Base-motion participation factors and the effective-mass sum rule

Model and result

A quartz tine is clamped to a mounting base at x = 0 and is free at x = L. The base translates across the tine's axis by y(t) without rotating. We treat the tine as an undamped, linear Euler–Bernoulli beam bending in one principal plane. Its mass per length is μ = ρA (density times cross-section area) and its bending stiffness is EI. The moving mass, which excludes the base, is M = ∫μ dx. Integrals run over the whole tine, dots are time derivatives and primes are derivatives along the tine.

Let u(x,t) be the deflection relative to the base. Inertia acts on the total displacement y + u, while bending depends on u, so

μü + (EIu″)″ = −μÿ,   (1)

u = u′ = 0 at x = 0,   EIu″ = (EIu″)′ = 0 at x = L.   (2)

The modes φₙ obey (EIφₙ″)″ = ωₙ²μφₙ and conditions (2), and are numbered by rising frequency.

The transverse force that the base exerts on the tine is the rate of change of the tine's momentum, F = ∫μ(ÿ + ü) dx. For y = Y cos ωt and a response at the same frequency, define the apparent mass Mₐ(ω) = F/ÿ. The participating mass, or effective mass, of mode n is the strength of its resonance:

mₙ = limit of (1 − ω²/ωₙ²) Mₐ(ω) as ω → ωₙ.   (3)

We shall show that

mₙ = (∫μφₙ dx)² / ∫μφₙ² dx,   (4)

Σ mₙ = M,   (5)

and that for a uniform tine

mₙ/M = 4sₙ²/λₙ²,   sₙ = (sinh λₙ − sin λₙ)/(cosh λₙ + cos λₙ).   (6)

Here λₙ is the nth positive root of 1 + cos λ cosh λ = 0, and λₙ⁴ = μωₙ²L⁴/EI. The first mode carries 61.3 percent of the moving mass.

Route 1: expansion in modes

Step 1. Project the equation of motion. For smooth, positive μ and EI, the bending operator with conditions (2) is self-adjoint and positive and has a compact inverse. By the spectral theorem its modes form a complete set, orthogonal with weight μ. Define

Pₙ = ∫μφₙ dx,   Jₙ = ∫μφₙ² dx,   Γₙ = Pₙ/Jₙ.

Γₙ is the participation factor. Write u = Σ qₙ(t)φₙ, multiply (1) by φₙ and integrate. The boundary terms from integration by parts vanish by (2), leaving

d²qₙ/dt² + ωₙ²qₙ = −Γₙÿ.

For harmonic motion, qₙ = Γₙω²y/(ωₙ² − ω²).

Step 2. Find the force. Since F = Mÿ + Σ Pₙ d²qₙ/dt²,

Mₐ(ω) = M + Σ PₙΓₙ ω²/(ωₙ² − ω²).   (7)

For distinct frequencies, definition (3) picks out mₙ = PₙΓₙ = Pₙ²/Jₙ, which is (4). Rescaling φₙ changes Γₙ but leaves mₙ unchanged.

Step 3. Expand the rigid translation. Its shape is the constant 1, whose expansion coefficients are the Γₙ. With sums over the first N modes, orthogonality gives

∫μ(1 − Σ Γₙφₙ)² dx = M − 2Σ ΓₙPₙ + Σ Γₙ²Jₙ = M − Σ mₙ.

Completeness makes the left side tend to zero as N → ∞, which proves (5). The constant 1 violates the clamp condition, but the argument uses mean-square convergence, which does not require agreement at x = 0. Inserting (5) in (7) gives

Mₐ(ω) = Σ mₙωₙ²/(ωₙ² − ω²).   (8)

The tine therefore loads its base like a set of masses mₙ, each on its own spring of stiffness mₙωₙ².

Step 4. Evaluate the integrals for a uniform tine. Put ξ = x/L, let primes now refer to ξ, and drop the index n. The solution of φ⁽⁴⁾ = λ⁴φ that is clamped at ξ = 0 is

φ = cosh λξ − cos λξ − s(sinh λξ − sin λξ).

The condition φ‴(1) = 0 fixes s as in (6). The condition φ″(1) = 0 then becomes (cosh λ + cos λ)² = sinh²λ − sin²λ, that is, 1 + cos λ cosh λ = 0. At the clamp φ″(0) = 2λ² and φ‴(0) = −2sλ³. Integrating the mode equation once gives

∫φ dξ = −φ‴(0)/λ⁴ = 2s/λ.

For the norm, define Q = λ⁴φ² − 2φ′φ‴ + (φ″)². The mode equation gives Q′ = 0, so Q keeps its clamp value 4λ⁴. It also gives

(ξQ + 3φφ‴ − φ′φ″)′ = 4λ⁴φ².

The products φφ‴ and φ′φ″ vanish at both ends. Integration thus yields Q = 4λ⁴∫φ² dξ, so ∫φ² dξ = 1. In this normalisation Γₙ = 2sₙ/λₙ, and (4) becomes (6).

Route 2: forced response and contour integration

Step 1. Solve the driven problem for a uniform tine in closed form. Write the total displacement as y + u = W(ξ)Y cos ωt and set z⁴ = μω²L⁴/EI. Equations (1) and (2) become

W⁽⁴⁾ = z⁴W,   W(0) = 1,   W′(0) = W″(1) = W‴(1) = 0.

The differential equation and the two base conditions are met by

W = ½(cosh zξ + cos zξ) + α(cosh zξ − cos zξ) + β(sinh zξ − sin zξ).

The tip conditions require

α(cosh z + cos z) + β(sinh z + sin z) = −½(cosh z − cos z),
α(sinh z − sin z) + β(cosh z + cos z) = −½(sinh z + sin z).

Define D = 1 + cos z cosh z and H = sin z cosh z + cos z sinh z. The determinant of the pair is 2D, and the solution is α = sin z sinh z/(2D), β = −H/(2D). The ratio G = Mₐ/M equals ∫W dξ = −W‴(0)/z⁴ = −2β/z, so

G(z) = H(z)/(zD(z)).   (9)

As a function of complex z, G has the limit G(0) = 1 and the symmetry G(iz) = G(z).

Step 2. Locate the poles. At a zero of D there is a nonzero f with f⁽⁴⁾ = z⁴f that obeys the clamped and free conditions. Multiplying by its complex conjugate and integrating by parts gives z⁴∫|f|² dξ = ∫|f″|² dξ > 0. Hence z⁴ is real and positive, and the zeros are ±λₙ and ±iλₙ.

Step 3. Find the residues. At a positive root, cos λ = −1/cosh λ and sin λ = ε tanh λ, with ε = ±1. Substitution gives

H = tanh λ (ε cosh λ − 1),
dD/dz = −tanh λ (ε cosh λ + 1),
s = (cosh λ − ε)/sinh λ.

The derivative is nonzero, so the poles are simple. Using sinh²λ = (cosh λ − ε)(cosh λ + ε),

H/(dD/dz) = −(cosh λ − ε)/(cosh λ + ε) = −s².

The residue of G at λₙ is therefore −sₙ²/λₙ. Near the pole, 1 − ω²/ωₙ² = 1 − z⁴/λₙ⁴ equals −4(z − λₙ)/λₙ to first order. Definition (3) then gives mₙ/M = 4sₙ²/λₙ², which is (6).

Step 4. Recover the integral form. Let ψ(ξ) be the limit of (1 − z⁴/λₙ⁴)W as z → λₙ. It obeys the mode equation with ψ(0) = 0 and the other three end conditions, so it is a multiple of φₙ. By (3), mₙ/M = ∫ψ dξ. Multiply the equation for W by ψ and integrate by parts. The surviving boundary term is ψ‴(0) = −λₙ⁴∫ψ dξ, so

(λₙ⁴ − z⁴)∫ψW dξ = λₙ⁴∫ψ dξ.

As z → λₙ this becomes ∫ψ² dξ = ∫ψ dξ. Hence mₙ/M = (∫ψ dξ)²/∫ψ² dξ. This ratio is independent of the scale of ψ, and is (4) for constant μ.

Step 5. Sum the residues. Integrate G(z)/z around the square with corners (±1 ± i)Kπ, where K is a positive integer. Write

zG = (tan z + tanh z)/(1 + 1/(cos z cosh z)).

On the side z = Kπ + iη, with η real, we have |tan z| ≤ 1, |tanh z| ≤ coth π, |cos z| ≥ 1 and |cosh z| ≥ sinh π. Therefore

|zG| ≤ (1 + coth π)/(1 − 1/sinh π) < 3.

The symmetry of G carries this bound to the other sides. The perimeter is 8Kπ and |z| ≥ Kπ, so the integral has magnitude below 24/(Kπ) and vanishes as K → ∞.

The residue of G/z at the origin is 1. Each of the four poles belonging to mode n contributes −sₙ²/λₙ². The residue theorem gives

1 − Σ 4sₙ²/λₙ² = 0,

which is the sum rule (5).

What each route assumes

Both routes use (1) and (2): small deflections in one plane, linear elasticity, and a beam model without shear deformation, rotary inertia, axial load or damping. The clamp is rigid and translates without rotating, and the tip carries no added mass. Both use definition (3).

Route 1 rests on orthogonality and completeness of the modes, with distinct frequencies so that (3) isolates one mode. It establishes (4) and (5) for smooth, positive μ(x) and EI(x), which includes tapered tines. Uniformity enters at its last step, to obtain (6).

Route 2 takes μ and EI constant from the start, to obtain the closed form (9). It assumes neither orthogonality nor completeness. It uses the residue theorem together with two properties derived from (9): the apparent mass is M at zero frequency, and it tends to zero on the growing squares.

Numbers for a uniform tine

The shares (6) are independent of material and dimensions.

n | λₙ | sₙ | Γₙ | share (%) | running sum (%)
1 | 1.8751 | 0.7341 | 0.7830 | 61.3 | 61.3
2 | 4.6941 | 1.0185 | 0.4339 | 18.8 | 80.1
3 | 7.8548 | 0.9992 | 0.2544 | 6.5 | 86.6
4 | 10.9955 | 1.0000 | 0.1819 | 3.3 | 89.9

Take a purely elastic model tine along the quartz c axis, treated as a threefold axis. Axial stress then gives an axial strain e and equal lateral strains −C₁₃e/(C₁₁ + C₁₂), so E = C₃₃ − 2C₁₃²/(C₁₁ + C₁₂). The compiled values C₁₁ = 86.79 GPa, C₁₂ = 6.986 GPa, C₁₃ = 11.75 GPa and C₃₃ = 105.49 GPa (Xie 2023) give E = 102.5 GPa.

Let L = 3 mm, the width be b = 0.2 mm and the thickness along the motion be h = 0.1 mm, so that A = bh and I = bh³/12. With an assumed density of 2600 kg/m³, the model has M = 1.56 × 10⁻⁷ kg, m₁ = 9.56 × 10⁻⁸ kg and a first resonance at 11.3 kHz.

A one-mode reduced model keeps m₁ on its spring and attaches the remainder M − m₁ rigidly to the base. By (5) and (7), for ω < ω₂ it falls short of Mₐ by at most (M − m₁)ω²/(ω₂² − ω²). At ω = ω₁/2 it gives Mₐ/M = 1.2044, against 1.2056 from (9), within the bound of 0.0025. Keeping the first term of (8) without the rigid remainder gives 0.8174.

The drive frequency ω is varied in the plot, staying below ω₂ = 6.27ω₁, to show how far each approximation to Mₐ/M falls short of (9) for a uniform tine. With the rigid remainder, the shortfall grows as ω² at low frequency, stays under its bound and passes smoothly through ω₁, where the resonant terms cancel. Without the remainder, the shortfall is larger by 1 − m₁/M = 0.387 at every frequency.

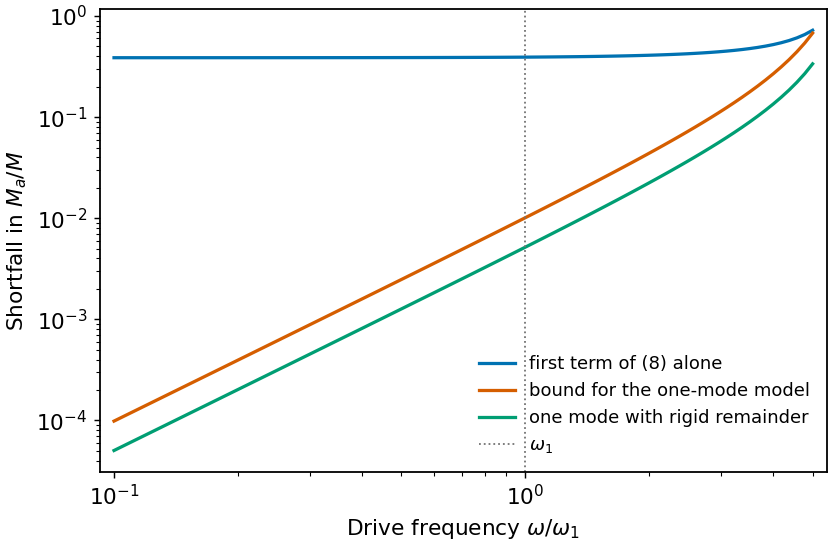

